**The statement and its conventions.** A hybrid functional replaces a fraction $a$ of semilocal exchange by Fock exchange; subscript 0 marks the semilocal calculation, $a=0$. The band edges $E_v$, $E_c$ at the interface and the metal's Fermi level $E_F$ are electron energies on one scale. The hole barrier is $\phi_p=E_F-E_v$ and the electron barrier is $\phi_n=E_c-E_F$. The line-up is the step in electrostatic potential between metal and semiconductor. Suppose that it stays fixed and that

$$E_v=E_{v0}+s_va,\qquad E_c=E_{c0}+s_ca,\qquad E_F=E_{F0}+s_Fa. \tag{1}$$

For $s_c\ne s_v$ the gap reaches a target $E_g$ at $a^*=(E_g-E_{g0})/(s_c-s_v)$. Inserting this in $\phi_p=\phi_{p0}+(s_F-s_v)a$ gives

$$\phi_p=\phi_{p0}+f\,(E_g-E_{g0}),\qquad f=\frac{s_F-s_v}{s_c-s_v}. \tag{2}$$

Since $\phi_p+\phi_n=E_g$, the electron barrier receives the remaining share $1-f$ of the gap correction.

**The smallest model.** Three distinct levels need three orbitals, taken orthonormal. Equivalent sites 1 and 2 form a bond that stands for Ge, and site 3 stands for NiGe. There are three electrons at zero temperature, both spins are equally occupied, and no hopping joins metal and bond. With $t>0$,

$$H_0=\begin{pmatrix}\varepsilon_s&-t&0\\-t&\varepsilon_s&0\\0&0&\varepsilon_m\end{pmatrix}.$$

The diagonal includes the Hartree and semilocal exchange-correlation potentials. The eigenvectors are $v=(1,1,0)/\sqrt2$ at $\varepsilon_s-t$, $c=(1,-1,0)/\sqrt2$ at $\varepsilon_s+t$, and $m=(0,0,1)$ at $\varepsilon_m$.

Take $|\varepsilon_m-\varepsilon_s|<t$. Two electrons fill $v$, and the third gives $m$ an occupation of 1/2 per spin. A partly filled level lies at the chemical potential, so $E_{F0}=\varepsilon_m$, $E_{g0}=2t$ and $\phi_{p0}=\varepsilon_m-\varepsilon_s+t$. The density matrix per spin is

$$P=\frac12\begin{pmatrix}1&1&0\\1&1&0\\0&0&1\end{pmatrix}.$$

**Where the slopes come from.** Let the interaction consist of Coulomb integrals $\gamma_{ij}$ between site densities: $U$ on each bond site, $V>0$ between them, $U_m$ on the metal, and $W$ between the metal and either bond site. The Fock energy per spin is $-\tfrac12\sum_{ij}\gamma_{ij}P_{ij}P_{ji}$. Its derivative with respect to $P_{ji}$ is the exchange matrix $-\gamma_{ij}P_{ij}$, from which $W$ drops out because $P_{13}=P_{23}=0$.

The semilocal exchange potential is taken as diagonal and determined by the site occupations, with values $-w_s$ on the bond and $-w_m$ on the metal. Replacing a fraction $a$ of it gives $H(a)=H_0+aD$, with

$$D=\begin{pmatrix}w_s-U/2&-V/2&0\\-V/2&w_s-U/2&0\\0&0&w_m-U_m/2\end{pmatrix}.$$

The vectors $v$, $c$, $m$ are eigenvectors of $D$ too, with eigenvalues

$$s_v=w_s-\frac{U+V}{2},\qquad s_c=w_s-\frac{U-V}{2},\qquad s_F=w_m-\frac{U_m}{2}.$$

**Why the shifts are linear and the line-up is fixed.** Because $D$ commutes with $H_0$, changing $a$ does not rotate the orbitals. As long as $E_v<E_F<E_c$, it does not change their occupations either. Then $P$ is unchanged, and with it the site charges, the Hartree potential, the semilocal potentials and $D$. The solution is therefore self-consistent, and both premises of (2) hold exactly in the model.

**The closed form.** The gap of $H(a)$ is $2t+aV$, so $a^*=(E_g-2t)/V$. The difference between the eigenvalues of $m$ and $v$ at this fraction is

$$\phi_p=\varepsilon_m-\varepsilon_s+t+\left(\frac12+\frac{\delta}{V}\right)(E_g-2t),\qquad \delta=\left(w_m-\frac{U_m}{2}\right)-\left(w_s-\frac U2\right).$$

This is (2), since $s_c-s_v=V$ and $s_F-s_v=V/2+\delta$. The intersite exchange opens the gap symmetrically about its centre, and $\delta$ is the slope of the Fermi level relative to that centre. The two barriers share the correction equally if and only if $\delta=0$.

**With numbers.** The target is the compiled Ge gap at 300 K, $E_g$ = 0.66 eV (listed by Wing, 2021). Set $\varepsilon_s=0$. All other parameters are assumed: $t$ = 0.1 eV, $\varepsilon_m$ = −0.05 eV, $U$ = 4 eV, $V$ = 2 eV, $U_m$ = 3 eV, $w_s$ = 2.5 eV and $w_m$ = 1.2 eV. The resulting barriers are thus the model's, not those of a real NiGe/Ge contact.

The slopes are $s_v$ = -0.50 eV, $s_c$ = 1.50 eV and $s_F$ = -0.30 eV. The gap grows from 0.20 eV to the target at $a^*$ = 0.23. The hole barrier moves from 0.050 eV to 0.096 eV, and the electron barrier from 0.150 eV to 0.564 eV.

**What matching the gap leaves open.** Vary the assumed $w_m$ while holding $H_0$ fixed. Every row below has the same semilocal levels, the same $a^*$ and the same corrected gap.

| $w_m$ (eV) | $s_F$ (eV) | $f$ | $\phi_p$ from (2) (eV) | $\phi_p$ from diagonalising $H(a^*)$ (eV) |
|---|---|---|---|---|
| 1.2 | -0.30 | 0.10 | 0.096 | 0.096 |
| 2.0 | 0.50 | 0.50 | 0.280 | 0.280 |
| 3.0 | 1.50 | 1.00 | 0.510 | 0.510 |

In the second row the Fermi level follows the gap centre. In the third it follows the conduction edge, and the hole barrier takes the whole correction. The gap therefore does not determine the barrier: $s_F$ is needed as well, on the same energy scale as $s_v$ and $s_c$.

How far apart do the hole barriers move while the gap is being matched? The plot shows $\phi_p=\phi_{p0}+(s_F-s_v)a$ for the three values of $w_m$ in the table, with all other parameters held fixed, so that the three lines share the same gap at every $a$. They start together at 0.050 eV, but at $a^*$ = 0.23, where the gap reaches 0.66 eV, they range from 0.096 eV to 0.510 eV.

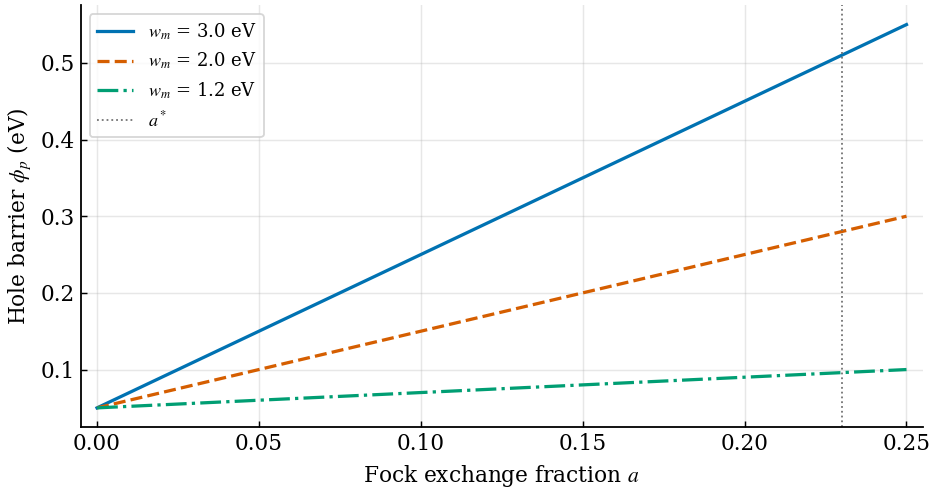

**The range of validity.** A fraction $0<a^*\le1$ requires $0<E_g-2t\le V$. Both barriers are linear in $a$, so the level order holds throughout $0\le a\le a^*$ if they are positive at both ends. At $a^*$ this means

$$-\frac{\phi_{p0}}{E_g-E_{g0}}<f<1+\frac{\phi_{n0}}{E_g-E_{g0}},$$

here −0.109 < $f$ < 1.33, which all three rows satisfy. Beyond either bound the metal level has crossed a band edge, and the occupations used to build $P$ are no longer those of zero temperature.